\section*{Diameter law for nickel--InGaAs growth along a nanowire}

\textbf{Student.} A nickel contact sits at one end of an InGaAs wire, and annealing turns the wire into Ni--InGaAs from that end. The nickel reaches the reaction front through the segment that has already reacted. How does the length of that segment depend on the wire diameter?

\textbf{Lecturer.} When this supply limits growth, the length $L$ after a time $t$ obeys
\begin{equation}
L^2 = 2\,\frac{C}{N}\left(D_v+\frac{4\delta D_s}{d}\right)t .
\label{eq:law}
\end{equation}
Here $d$ is the wire diameter and $C$ is the concentration of mobile nickel at the source end. $N$ is the number of nickel atoms that the reaction takes up per unit volume of reacted wire. $D_v$ and $D_s$ are the diffusivities in the volume and in a surface layer of thickness $\delta$.

\textbf{Student.} Which premises does that rest on?

\textbf{Lecturer.} These five:
\begin{enumerate}
\item The reacted segment is a cylinder of uniform diameter $d$, at rest relative to the source end at $z=0$. It ends at a flat front at $z=L(t)$, with $L(0)=0$.
\item Mobile nickel obeys Fick's law, with constant $D_v$ in the core of diameter $d$ and constant $D_s$ in a layer of thickness $\delta$ around it. No nickel passes the outer face of the layer.
\item Core and layer exchange nickel so fast that both hold the same concentration $c(z,t)$ per unit volume.
\item The source holds $c=C$ at $z=0$. The front takes up arriving nickel so fast that $c=0$ at $z=L$. Nickel that arrives through the layer spreads over the front and reacts in the core.
\item The layer is thin, $\delta\ll d$, and the mobile nickel is dilute compared with the bound nickel, $C\ll N$.
\end{enumerate}

\textbf{Student.} Start with the surface. A wider wire has a larger perimeter, so its surface layer carries more nickel. Why does the surface term in (\ref{eq:law}) fall with $d$?

\textbf{Lecturer.} Compare the two cross-sections. The core has the area
\begin{equation}
A=\frac{\pi d^2}{4},
\end{equation}
and the layer has the area
\begin{equation}
A_s=\pi\left(\frac d2+\delta\right)^2-\frac{\pi d^2}{4}=\pi d\delta+\pi\delta^2 .
\end{equation}
The second term is smaller than the first by the factor $\delta/d$, so premise 5 leaves $A_s=\pi d\delta$. The ratio of the areas is then
\begin{equation}
\frac{A_s}{A}=\frac{4\delta}{d}.
\label{eq:ratio}
\end{equation}
The layer's area grows as $d$, but the nickel needed to advance the front by a given length grows as $d^2$. Per unit of wire to be converted, the surface supply therefore falls as $1/d$.

\textbf{Student.} Now the current. What is the concentration profile between source and front?

\textbf{Lecturer.} Because $C\ll N$, I first neglect the change in the amount of mobile nickel stored in the segment. The total nickel current, in atoms per unit time, is then the same through every cross-section at a given moment:
\begin{equation}
I=-\left(D_vA+D_sA_s\right)\frac{\partial c}{\partial z}.
\end{equation}
The bracket does not depend on $z$, so neither does the slope of $c$. With $c=C$ at the source and $c=0$ at the front,
\begin{equation}
c(z)=C\left(1-\frac zL\right),\qquad \frac{\partial c}{\partial z}=-\frac CL .
\end{equation}
Inserting this slope and the area ratio (\ref{eq:ratio}) gives
\begin{equation}
I=\frac{A\,C\,D}{L},\qquad D=D_v+\frac{4\delta D_s}{d}.
\label{eq:current}
\end{equation}
The volume and the surface act as parallel paths, and $D$ is their combined diffusivity referred to the core area.

\textbf{Student.} And how does a current become a length?

\textbf{Lecturer.} By counting atoms at the front. While the front advances by $\mathrm dL$, the volume $A\,\mathrm dL$ reacts and takes up $NA\,\mathrm dL$ nickel atoms. The current delivers $I\,\mathrm dt$ atoms in that time. Equating the two,
\begin{equation}
NA\,\frac{\mathrm dL}{\mathrm dt}=\frac{A\,C\,D}{L}.
\end{equation}
The area $A$ cancels, and the diameter survives in $D$ alone. Separating the variables and integrating from $L=0$ at $t=0$,
\begin{equation}
\int_0^{L}L'\,\mathrm dL'=\frac{C}{N}D\int_0^t\mathrm dt'
\quad\Longrightarrow\quad
\frac{L^2}{2}=\frac{C}{N}D\,t .
\end{equation}
Multiplying by 2 and writing out $D$ gives (\ref{eq:law}).

\textbf{Student.} I object to the constant current. The segment gets longer, so it must fill with mobile nickel. At any moment, the nickel in store has left the source but has not yet reached the front. How do you know that the neglect is harmless?

\textbf{Lecturer.} We keep the storage and solve again. Per unit length, core and layer together store $(A+A_s)c=A\gamma c$ atoms, with $\gamma=1+4\delta/d$. Conservation of nickel then reads
\begin{equation}
\gamma\,\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}.
\end{equation}
A solution with $c=C$ at $z=0$ and $c=0$ at $z=L_\gamma(t)$ is
\begin{equation}
c=C\left[1-\frac{\mathrm{erf}\!\left(z/2\sqrt{Dt/\gamma}\right)}{\mathrm{erf}\,\lambda}\right],
\qquad L_\gamma=2\lambda\sqrt{\frac{Dt}{\gamma}},
\end{equation}
where $L_\gamma$ is the length with storage included and $\lambda$ is a number still to be fixed.

\textbf{Student.} Fixed by the front, I suppose?

\textbf{Lecturer.} Yes. The front still demands $N\,\mathrm dL_\gamma/\mathrm dt=-D\,\partial c/\partial z$ at $z=L_\gamma$. The two sides are
\begin{equation}
N\frac{\mathrm dL_\gamma}{\mathrm dt}=N\lambda\sqrt{\frac{D}{\gamma t}},\qquad
-D\,\frac{\partial c}{\partial z}=\frac{CD\,e^{-\lambda^2}}{\sqrt{\pi Dt/\gamma}\;\mathrm{erf}\,\lambda}.
\end{equation}
Equating them, the time cancels and
\begin{equation}
\sqrt\pi\,\lambda\,e^{\lambda^2}\,\mathrm{erf}\,\lambda=q,\qquad q=\frac{\gamma C}{N}.
\label{eq:lambda}
\end{equation}
The left side rises steadily from zero without bound as $\lambda$ grows from zero, so there is one positive root.

\textbf{Student.} That does not look like (\ref{eq:law}).

\textbf{Lecturer.} Put the definition of the error function into (\ref{eq:lambda}):
\begin{equation}
q=2\lambda\int_0^\lambda e^{\lambda^2-u^2}\,\mathrm du .
\end{equation}
Inside the range of integration the integrand lies between $1$ and $e^{\lambda^2}$. Hence
\begin{equation}
2\lambda^2<q<2\lambda^2e^{\lambda^2}.
\label{eq:bounds}
\end{equation}
Now compare the two lengths. From the expression for $L_\gamma$ and from (\ref{eq:law}),
\begin{equation}
\frac{L_\gamma^2}{L^2}=\frac{4\lambda^2Dt/\gamma}{2(C/N)Dt}=\frac{2\lambda^2}{q}.
\end{equation}
By (\ref{eq:bounds}) this ratio is below $1$ and above $e^{-\lambda^2}$. Since $\lambda^2<q/2$, we obtain
\begin{equation}
e^{-q/2}<\frac{L_\gamma^2}{L^2}<1 .
\label{eq:storage}
\end{equation}
Storage shortens the segment, as you said. The ratio tends to $1$ as $q$ tends to zero, and this is where the premise $C\ll N$ enters.

\textbf{Student.} Next objection. You set $c=0$ at the front. What if the reaction there has a finite rate?

\textbf{Lecturer.} Replace that premise by an uptake $kc_f$ per unit area and time, where $c_f$ is the concentration at the front and $k$ is a rate coefficient with the dimension of a velocity. With storage neglected again, supply and uptake must agree:
\begin{equation}
D\,\frac{C-c_f}{L}=kc_f\quad\Longrightarrow\quad c_f=\frac{DC}{D+kL}.
\end{equation}
The front then moves according to
\begin{equation}
N\frac{\mathrm dL}{\mathrm dt}=kc_f=\frac{kDC}{D+kL}.
\end{equation}
Multiplying by $(D+kL)/N$, integrating from $L=0$ and multiplying by $2/k$,
\begin{equation}
L^2+\frac{2D}{k}L=2\,\frac CN\,D\,t .
\label{eq:mixed}
\end{equation}
The ratio of the second term to the first is $2D/(kL)$. Growth is limited by supply when $kL\gg2D$, and (\ref{eq:mixed}) then reduces to (\ref{eq:law}).

\textbf{Student.} And why should the surface layer hold the same concentration as the core?

\textbf{Lecturer.} That is premise 3, and it can be relaxed. Let the layer hold $\kappa c$, with a constant $\kappa$. Its current is multiplied by $\kappa$, so $\delta D_s$ becomes $\kappa\delta D_s$ in (\ref{eq:law}). The dependence on $d$ and on $t$ is unchanged. Lengths measured on wires of different diameter therefore yield the product $\kappa\delta D_s$ multiplied by $C/N$, and not its separate factors.

\textbf{Student.} When is a wire wide enough for volume diffusion to dominate? Is $d\gg\delta$ sufficient?

\textbf{Lecturer.} No, because the diffusivities also count. By (\ref{eq:current}), the ratio of surface current to volume current is
\begin{equation}
\frac{I_s}{I_v}=\frac{4\delta D_s}{D_vd}=\frac{d^*}{d},\qquad d^*=\frac{4\delta D_s}{D_v}.
\end{equation}
The two paths carry equal currents at $d=d^*$. Volume diffusion dominates when $d\gg d^*$, and if $D_s$ is much larger than $D_v$, then $d^*$ is much larger than $\delta$. In terms of $d^*$ the law becomes
\begin{equation}
L^2=2\,\frac CN\,D_v\,t\left(1+\frac{d^*}{d}\right).
\label{eq:crossover}
\end{equation}
For $d\gg d^*$ the length tends to $L_v=\sqrt{2(C/N)D_vt}$, which does not depend on the diameter. For $d\ll d^*$, still with $d\gg\delta$, it grows as $d^{-1/2}$.

\textbf{Student.} Can $d^*$ be read from data without knowing $C/N$?

\textbf{Lecturer.} Yes. Take wires annealed together for the same time and plot $L^2$ against $1/d$. By (\ref{eq:crossover}) the points lie on a straight line with intercept $2(C/N)D_vt$ and slope $2(C/N)D_vt\,d^*$. The slope divided by the intercept is $d^*$, and both $C/N$ and $t$ have cancelled.

\textbf{Student.} Give me one wide wire, with numbers.

\textbf{Lecturer.} Take a model Ni--InGaAs wire of diameter $d=$ 200~nm, annealed at constant temperature for $t=$ 300~s. The parameters of the model are assumed:
\begin{itemize}
\item mobile nickel at the source end, assumed: $C=$ 0.4~nm$^{-3}$;
\item nickel taken up per unit reacted volume, assumed: $N=$ 40~nm$^{-3}$;
\item volume diffusivity, assumed: $D_v=$ 40000~nm$^2$/s;
\item surface diffusivity, assumed: $D_s=$ 400000~nm$^2$/s;
\item surface-layer thickness, assumed: $\delta=$ 0.5~nm.
\end{itemize}
The diameter of equal currents is $d^*=$ 20~nm, which is less than a fifth of $d$. The surface carries the fraction $d^*/(d+d^*)$ of the nickel, or 9.09\,\%. Volume diffusion dominates in this wire.

How does the reacted length change with diameter as the supply passes from the surface to the volume? The plot shows $L$ from (\ref{eq:crossover}) for wires annealed for 300~s with the parameters listed above, together with the lengths that each path alone would give. The two single-path lines cross at $d^*$; towards thinner wires $L$ approaches the surface line, and towards wider wires it levels off at $L_v$.

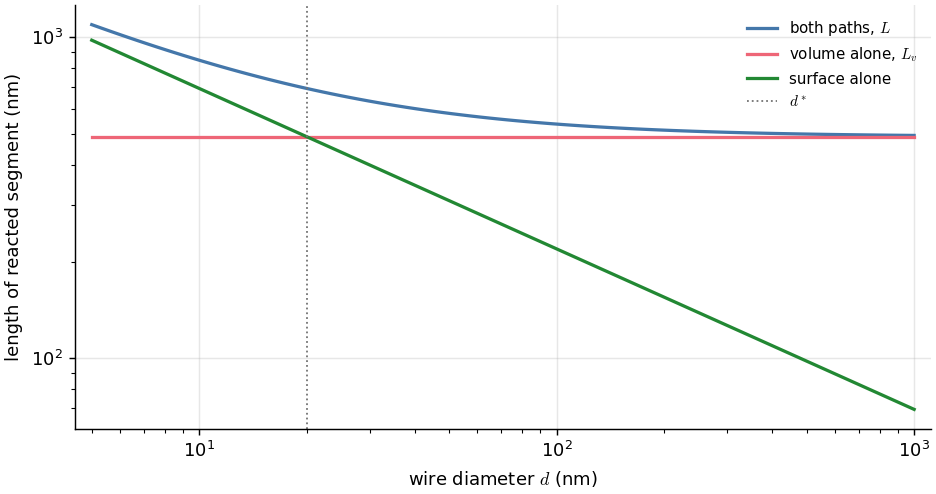

The combined diffusivity is $D=$ 44000~nm$^2$/s, and the law gives
\begin{equation}
L=\sqrt{2\,\frac CN\,D\,t}= 514\ \mathrm{nm}.
\end{equation}

\textbf{Student.} What would you get without the surface, and what does storage do to the result?

\textbf{Lecturer.} The volume alone gives $L_v=$ 490~nm. The surface path lengthens the segment by the factor $\sqrt{1+d^*/d}$, an increase of 4.9\,\%. For storage, solve (\ref{eq:lambda}) with $q=$ 0.0101. The root is $\lambda=$ 0.0709, and the length with storage is $L_\gamma=$ 512.9~nm. The simple law exceeds it by 0.17\,\%, in agreement with the bounds (\ref{eq:storage}).

\textbf{Student.} And the finite reaction rate?

\textbf{Lecturer.} The model wire is limited by supply at this length if $k$ is much larger than $2D/L=$ 171~nm/s. Under that condition, the assumed parameters give a reacted segment 514~nm long.